# Laue equations, Bragg's law and the Ewald sphere

**Conventions.** The unit vectors $\mathbf s_0$ and $\mathbf s$ give the directions of the incident and the scattered beam. Scattering is elastic, with wavelength $\lambda$ before and after. Wave vectors carry no factor $2\pi$: $\mathbf k_0=\mathbf s_0/\lambda$, $\mathbf k=\mathbf s/\lambda$. The scattering vector is

$$\mathbf Q=\frac{\mathbf s-\mathbf s_0}{\lambda}.$$

The vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$ form a primitive basis, so the lattice points are $\mathbf r=\sum_i u_i\mathbf a_i$ with all integer triples $u_i$. The reciprocal basis obeys $\mathbf a_i\cdot\mathbf a_j^*=\delta_{ij}$.

## Problem 1. Scattering in phase

Identical point scatterers sit on the lattice points. A plane wave arrives along $\mathbf s_0$, each scatterer scatters it once with the same phase shift, and a distant detector lies along $\mathbf s$.

(a) When do all scattered waves arrive in phase?

(b) A row of $M\ge2$ scatterers lies along $\mathbf a_i$. Find its intensity as a function of $x=\mathbf a_i\cdot\mathbf Q$.

**Solution.** (a) Compare the scatterer at $\mathbf r$ with the one at the origin. The incident wave travels $\mathbf s_0\cdot\mathbf r$ further to reach $\mathbf r$, and the scattered wave travels $\mathbf s\cdot\mathbf r$ less to reach the detector. The path difference is $-(\mathbf s-\mathbf s_0)\cdot\mathbf r$, and the phase difference has the size $2\pi|\mathbf r\cdot\mathbf Q|$.

All waves are in phase if and only if $\mathbf r\cdot\mathbf Q$ is an integer for every lattice vector $\mathbf r$. The choice $\mathbf r=\mathbf a_i$ gives the three **Laue equations**

$$\mathbf a_i\cdot\frac{\mathbf s-\mathbf s_0}{\lambda}=h_i,\qquad h_i\ \text{integer},\quad i=1,2,3. \tag{L}$$

They also suffice, because $\mathbf r\cdot\mathbf Q=\sum_i u_ih_i$ is then an integer for all integers $u_i$.

(b) Up to a common phase the amplitude is a geometric sum. For non-integer $x$,

$$\left|\sum_{u=0}^{M-1}e^{2\pi i u x}\right|^2=\left|\frac{e^{2\pi iMx}-1}{e^{2\pi ix}-1}\right|^2=\frac{\sin^2(\pi Mx)}{\sin^2(\pi x)} .$$

For integer $x$ every term is 1 and the intensity is $M^2$. By the triangle inequality this is the maximum, and it requires equal phases, hence integer $x$. The nearest zeros lie at a distance $1/M$ from the integer, so a longer row gives a narrower peak. For a block of $M_1\times M_2\times M_3$ scatterers the sum factorises into three such sums, and its largest intensity occurs where all three equations (L) hold.

## Problem 2. Three numbers, one vector

Show that (L) is equivalent to

$$\frac{\mathbf s-\mathbf s_0}{\lambda}=\mathbf H,\qquad \mathbf H=h_1\mathbf a_1^*+h_2\mathbf a_2^*+h_3\mathbf a_3^*. \tag{V}$$

**Solution.** The reciprocal basis is explicit. With $V=\mathbf a_1\cdot(\mathbf a_2\times\mathbf a_3)$,

$$\mathbf a_1^*=\frac{\mathbf a_2\times\mathbf a_3}{V},\qquad \mathbf a_2^*=\frac{\mathbf a_3\times\mathbf a_1}{V},\qquad \mathbf a_3^*=\frac{\mathbf a_1\times\mathbf a_2}{V}.$$

*From (V) to (L).* Multiply (V) by $\mathbf a_i$. The right side becomes $\sum_j h_j\,\mathbf a_i\cdot\mathbf a_j^*=h_i$.

*From (L) to (V).* Put $\mathbf D=\mathbf Q-\mathbf H$. By (L), $\mathbf a_i\cdot\mathbf D=h_i-h_i=0$ for all three $i$. A vector perpendicular to three linearly independent vectors in space is zero, so $\mathbf Q=\mathbf H$.

The same argument gives, for any vector $\mathbf Q$,

$$\mathbf Q=\sum_i(\mathbf a_i\cdot\mathbf Q)\,\mathbf a_i^* .$$

The Laue equations thus state the three components of the scattering vector in the reciprocal basis, and they require these components to be integers.

## Problem 3. Cubic and primitive indices

A face-centred cubic lattice with cubic parameter $a$ has the primitive basis

$$\mathbf a_1=\tfrac a2(0,1,1),\quad \mathbf a_2=\tfrac a2(1,0,1),\quad \mathbf a_3=\tfrac a2(1,1,0).$$

Find the reciprocal basis. Which cubic triples $hkl$, with $\mathbf H=(h,k,l)/a$, are reciprocal lattice vectors?

**Solution.** The cell volume is $V=a^3/4$, and $\mathbf a_2\times\mathbf a_3=\tfrac{a^2}{4}(-1,1,1)$. With the cyclic permutations,

$$\mathbf a_1^*=\tfrac1a(-1,1,1),\quad \mathbf a_2^*=\tfrac1a(1,-1,1),\quad \mathbf a_3^*=\tfrac1a(1,1,-1).$$

The primitive indices follow from $h_i=\mathbf a_i\cdot\mathbf H$:

$$h_1=\frac{k+l}2,\qquad h_2=\frac{h+l}2,\qquad h_3=\frac{h+k}2 .$$

All three are integers if and only if the integers $h,k,l$ have the same parity. Integer $h_i$ in turn give integer cubic indices, for instance $h=-h_1+h_2+h_3$.

| cubic $hkl$ | primitive $h_1h_2h_3$ |
|---|---|
| 111 | 111 |
| 222 | 222 |
| 333 | 333 |
| 200 | 011 |

## Problem 4. The planes behind a reciprocal vector

Let $\mathbf H\neq0$ have primitive indices $h_i=n\,h_i'$, where $n\ge1$ is their greatest common divisor. Put $\mathbf H'=\mathbf H/n$.

(a) Show that the planes $\mathbf H'\cdot\mathbf r=m$, with $m$ running through the integers, contain all lattice points, and that each plane contains lattice points.

(b) Find their spacing $d$.

(c) Apply this to cubic 333 and 200 of the face-centred lattice.

**Solution.** (a) For a lattice point, $\mathbf H'\cdot\mathbf r=\sum_i h_i'u_i$ is an integer, so the point lies on one of the planes. The $h_i'$ have no common divisor above 1. By Bézout's theorem there are integers $u_i$ with $\sum_i h_i'u_i=1$, and $m$ times this triple is a lattice point on plane $m$.

(b) The planes are normal to $\mathbf N=\mathbf H'/|\mathbf H'|$. A step of length $\ell$ along $\mathbf N$ raises $\mathbf H'\cdot\mathbf r$ by $\ell|\mathbf H'|$. The next plane is reached when this rise is 1:

$$d=\frac1{|\mathbf H'|},\qquad |\mathbf H|=\frac nd .$$

(c) Cubic 333 has primitive indices 333, so $n=3$ and $\mathbf H'=(1,1,1)/a$. The spacing is $d=a/\sqrt3$, the same as for 111.

Cubic 200 has primitive indices 011, so $n=1$ and $d=a/2$. The common divisor of the *cubic* indices is 2, which would pair $n=2$ with a formal spacing $a$. The ratio $n/d=2/a$ is the same in both readings, but the lattice planes are $a/2$ apart. The statement that $n$ is the common factor of the indices and $d$ the spacing of the lattice planes therefore refers to a primitive basis.

## Problem 5. From Laue to Bragg

Let (V) hold with $\mathbf H\neq0$. Show that $\mathbf s$ is the mirror image of $\mathbf s_0$ in the planes of Problem 4, and find the glancing angle $\theta$ between beam and planes.

**Solution.** Write (V) as $\mathbf s=\mathbf s_0+\lambda\mathbf H$ and square it. With $|\mathbf s|=|\mathbf s_0|=1$,

$$1=1+2\lambda\,\mathbf s_0\cdot\mathbf H+\lambda^2|\mathbf H|^2
\quad\Rightarrow\quad
\mathbf s_0\cdot\mathbf N=-\frac{\lambda|\mathbf H|}2 .$$

Insert $\lambda\mathbf H=\lambda|\mathbf H|\,\mathbf N=-2(\mathbf s_0\cdot\mathbf N)\,\mathbf N$ into (V):

$$\mathbf s=\mathbf s_0-2(\mathbf s_0\cdot\mathbf N)\,\mathbf N .$$

This is a mirror reflection: the component along $\mathbf N$ changes sign and the component in the plane stays. Both beams make the same glancing angle $\theta$ with the planes, where

$$\sin\theta=-\mathbf s_0\cdot\mathbf N=\mathbf s\cdot\mathbf N=\frac{\lambda|\mathbf H|}2,\qquad 0<\theta\le\frac\pi2 .$$

With $|\mathbf H|=n/d$ this becomes **Bragg's law**

$$2d\sin\theta=n\lambda .$$

The scattering angle follows from $\mathbf s\cdot\mathbf s_0=1-2(\mathbf s_0\cdot\mathbf N)^2=1-2\sin^2\theta=\cos2\theta$. The beam is deflected by $2\theta$.

## Problem 6. From Bragg back to Laue

(a) A beam meets the planes of Problem 4 with $\mathbf s_0\cdot\mathbf N=-\sin\theta<0$. It is mirrored in them, and $2d\sin\theta=n\lambda$ holds. Recover (L).

(b) Drop the mirror condition, but let the outgoing beam keep the glancing angle $\theta<\pi/2$. Does Bragg's law still imply (V) for this $\mathbf H$?

**Solution.** (a) Mirror reflection gives $\mathbf s-\mathbf s_0=2\sin\theta\,\mathbf N$. Use Bragg's law and then $\mathbf N/d=\mathbf H'$:

$$\frac{\mathbf s-\mathbf s_0}\lambda=\frac{2\sin\theta}{\lambda}\,\mathbf N=\frac nd\,\mathbf N=n\mathbf H'=\mathbf H .$$

This is (V), and Problem 2 turns it into (L) with $h_i=nh_i'$. A beam from the other side of the planes has $\mathbf N$ replaced by $-\mathbf N$, and all indices change sign.

(b) Take the $z$ axis along $\mathbf N$ and turn the outgoing beam by an azimuth $\varphi$ about it:

$$\mathbf s_0=(\cos\theta,0,-\sin\theta),\qquad \mathbf s=(\cos\theta\cos\varphi,\ \cos\theta\sin\varphi,\ \sin\theta).$$

The normal component of $\mathbf s-\mathbf s_0$ is still $2\sin\theta$. The component in the plane has the length

$$\cos\theta\sqrt{(\cos\varphi-1)^2+\sin^2\varphi}=2\cos\theta\,\left|\sin\frac\varphi2\right| .$$

It vanishes for $\varphi=0$ and for no other azimuth between 0 and $2\pi$. Since $\mathbf H$ has no component in the plane, (V) fails for $0<\varphi<2\pi$. Bragg's law is one scalar equation. The mirror condition supplies the directional part of the vector equation.

**Result so far.** For given $\mathbf H=n\mathbf H'\neq0$, these statements are equivalent:

1. the three Laue equations (L);
2. the vector equation (V);
3. mirror reflection in the planes normal to $\mathbf H$ with $\mathbf s_0\cdot\mathbf H<0$, together with $2d\sin\theta=n\lambda$.

## Problem 7. The Ewald sphere

(a) Given $\mathbf k_0$ with $|\mathbf k_0|=1/\lambda$ and $\mathbf H\ne0$, show that a direction $\mathbf s$ satisfying (V) exists if and only if

$$2\,\mathbf k_0\cdot\mathbf H+|\mathbf H|^2=0. \tag{E}$$

(b) Interpret (E) geometrically.

(c) For which $\mathbf H$ can (E) be met by turning the crystal?

(d) Crystal and incident direction are fixed, with $\mathbf s_0\cdot\mathbf H'<0$. Which wavelengths are reflected by $\mathbf H=n\mathbf H'$?

**Solution.** (a) Equation (V) reads $\mathbf k=\mathbf k_0+\mathbf H$. It defines a permitted outgoing wave if and only if $|\mathbf k_0+\mathbf H|=1/\lambda$. Now

$$|\mathbf k_0+\mathbf H|^2-|\mathbf k_0|^2=2\,\mathbf k_0\cdot\mathbf H+|\mathbf H|^2 ,$$

so the lengths agree if and only if (E) holds. The direction is then $\mathbf s=\lambda(\mathbf k_0+\mathbf H)$.

(b) The condition $|\mathbf H-(-\mathbf k_0)|=1/\lambda$ puts the point $\mathbf H$ on a sphere of radius $1/\lambda$ about $-\mathbf k_0$. The origin of reciprocal space lies on the same sphere. The vector from the centre to $\mathbf H$ is $\mathbf k$.

(c) Insert $\mathbf k_0\cdot\mathbf H=-|\mathbf H|\sin\theta/\lambda$ into (E):

$$|\mathbf H|\left(|\mathbf H|-\frac{2\sin\theta}\lambda\right)=0 .$$

This is Bragg's law again. A solution $\theta$ exists if and only if $|\mathbf H|\le2/\lambda$, that is, $n\lambda\le2d$. Turning the crystal then brings $\mathbf H$ to the required angle with the beam.

(d) Put $\mathbf k_0=\mathbf s_0/\lambda$ and $\mathbf H=n\mathbf H'$ into (E) and solve for the wavelength:

$$\lambda_n=-\frac{2\,\mathbf s_0\cdot\mathbf H'}{n|\mathbf H'|^2}=\frac{\lambda_1}n .$$

The outgoing direction is $\mathbf s=\mathbf s_0+\lambda_n n\mathbf H'=\mathbf s_0+\lambda_1\mathbf H'$, the same for every $n$.

## Problem 8. 111 and 333 of a silicon-like crystal

A silicon crystal in Cu K$\alpha_1$ radiation is represented by a model: a face-centred cubic lattice with an assumed parameter $a$ = 0.54 nm, and a single assumed wavelength $\lambda$ = 0.154 nm. Find the Bragg angles of 111 and 333, the turn of the crystal between them, and the highest order of these planes.

**Solution.** Both reflections belong to planes of spacing $d=a/\sqrt3$ = 0.312 nm, with $n=1$ and $n=3$. Bragg's law gives

$$\sin\theta_n=\frac{n\lambda}{2d}=\frac{\sqrt3\,n\lambda}{2a}.$$

| reflection | $n$ | $\lvert\mathbf H\rvert$ in nm$^{-1}$ | $\sin\theta$ | $\theta$ | $2\theta$ |
|---|---|---|---|---|---|
| 111 | 1 | 3.21 | 0.247 | 14.3° | 28.6° |
| 333 | 3 | 9.62 | 0.741 | 47.8° | 95.6° |

The sines are in the ratio 1 : 3, the angles are not. With the incident beam fixed, the crystal turns by $\theta_3-\theta_1$ = 33.5° about the normal to the plane of incidence. The detector turns by twice that angle, 67.0°.

The diameter of the Ewald sphere is $2/\lambda$ = 13.0 nm$^{-1}$. Since $4\lambda<2d<5\lambda$ in this model, the highest order is $n=4$, the 444 reflection.

The wavelength that meets Bragg's law, $2d\sin\theta/n$, is plotted against the glancing angle $\theta$ for the first three orders, with the spacing fixed at $d$ = 0.312 nm. The horizontal line at the model wavelength $\lambda$ = 0.154 nm cuts the curve for 111 at $\theta_1$ = 14.3° and that for 333 at $\theta_3$ = 47.8°. Along the vertical line at $\theta_1$ the three curves lie at $\lambda$, $\lambda/2$ and $\lambda/3$, the wavelengths that satisfy the condition at one and the same setting of the crystal.

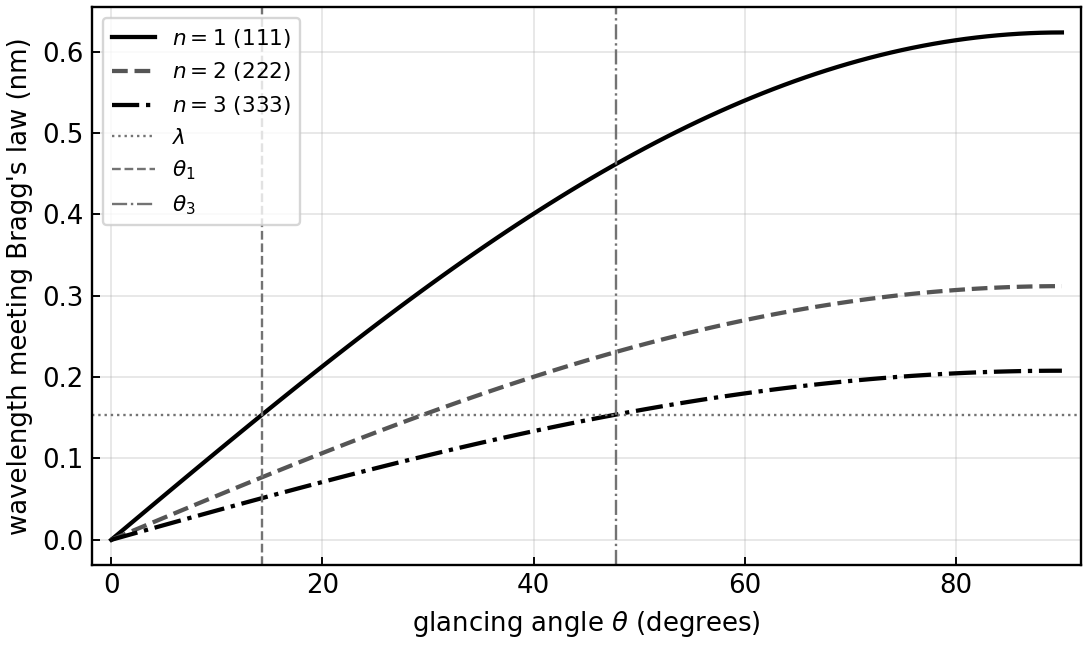

## Problem 9. The three Laue equations for 333

In the model of Problem 8, let the plane of incidence contain $\mathbf N=(1,1,1)/\sqrt3$ and $\mathbf t=(1,-1,0)/\sqrt2$. Check (L) for 333 component by component.

**Solution.** At the Bragg angle $\theta_3$ the two directions are

$$\mathbf s_0=\cos\theta_3\,\mathbf t-\sin\theta_3\,\mathbf N,\qquad \mathbf s=\cos\theta_3\,\mathbf t+\sin\theta_3\,\mathbf N .$$

The basis of Problem 3 gives $\mathbf a_i\cdot\mathbf N=a/\sqrt3=d$ for each $i$. The products with $\mathbf t$ are $-a/(2\sqrt2)$, $+a/(2\sqrt2)$ and 0 for $i=1,2,3$.

| $i$ | $\mathbf a_i\cdot\mathbf s_0/\lambda$ | $\mathbf a_i\cdot\mathbf s/\lambda$ | difference |
|---|---|---|---|
| 1 | −2.33 | 0.667 | 3 |
| 2 | −0.667 | 2.33 | 3 |
| 3 | −1.50 | 1.50 | 3 |

The separate projections are not integers. Their differences are, because the part along $\mathbf t$ cancels and $2d\sin\theta_3/\lambda=3$ remains. These are the primitive indices 333.

## Problem 10. Orders with and without intensity

Give the model crystal the diamond-type basis: identical atoms at $0$ and $\tfrac a4(1,1,1)$ from each lattice point. For a given $\mathbf H$ both atoms scatter with the same amplitude $f_n$.

(a) Which of the orders 111 to 444 have intensity?

(b) The crystal is set for 111 at wavelength $\lambda$, and the incident beam also contains $\lambda/2$ and $\lambda/3$. What leaves in the direction of the 111 reflection?

**Solution.** (a) For $\mathbf H=n(1,1,1)/a$ the second atom has the phase $2\pi\,\mathbf H\cdot\tfrac a4(1,1,1)=3\pi n/2$. The two amplitudes of a cell add to

$$|F_n|^2=f_n^2\left|1+e^{3\pi in/2}\right|^2=2f_n^2\left(1+\cos\frac{3\pi n}2\right).$$

| reflection | 111 | 222 | 333 | 444 |
|---|---|---|---|---|
| $\lvert F_n\rvert^2/f_n^2$ | 2 | 0 | 2 | 4 |

The order 222 satisfies the Laue equations, but the two atoms of each cell cancel. The equations fix the directions in which the cells scatter in phase. The content of the cell fixes the amplitude there.

(b) By Problem 7(d), $\lambda/2$ meets the condition for 222 and $\lambda/3$ that for 333, both with the same $\mathbf s_0$ and $\mathbf s$ as 111. The 222 amplitude is zero. The outgoing beam contains $\lambda$ = 0.154 nm through 111 and $\lambda/3$ = 0.0513 nm through 333, provided $f_1$ and $f_3$ are not zero.

## Problem 11. Heating the crystal

The model crystal is heated by 50 K. It takes the linear expansion coefficient of silicon, $\beta$ = 2.6 ppm/K at 293 K (compiled value, Kaye and Laby Online (NPL)), held constant over the interval. By how much do the Bragg angles of 111 and 333 fall?

**Solution.** Isotropic expansion changes the spacing by $\Delta d=\beta\,\Delta T\,d$ and keeps the direction of $\mathbf H$. At fixed $n$ and $\lambda$ the product $d\sin\theta$ is constant. To first order,

$$\Delta d\,\sin\theta+d\cos\theta\,\Delta\theta=0
\quad\Rightarrow\quad
\Delta\theta=-\beta\,\Delta T\tan\theta .$$

The angle of 111 falls by 33.1 µrad and that of 333 by 143 µrad. Because $\sin\theta_3=3\sin\theta_1$, the ratio of the two shifts is

$$\frac{\tan\theta_3}{\tan\theta_1}=3\,\frac{\cos\theta_1}{\cos\theta_3},$$

which is 4.33 here. It exceeds 3 because $\theta_3>\theta_1$. The same planes with the same strain thus give a larger angular shift in the third order than in the first.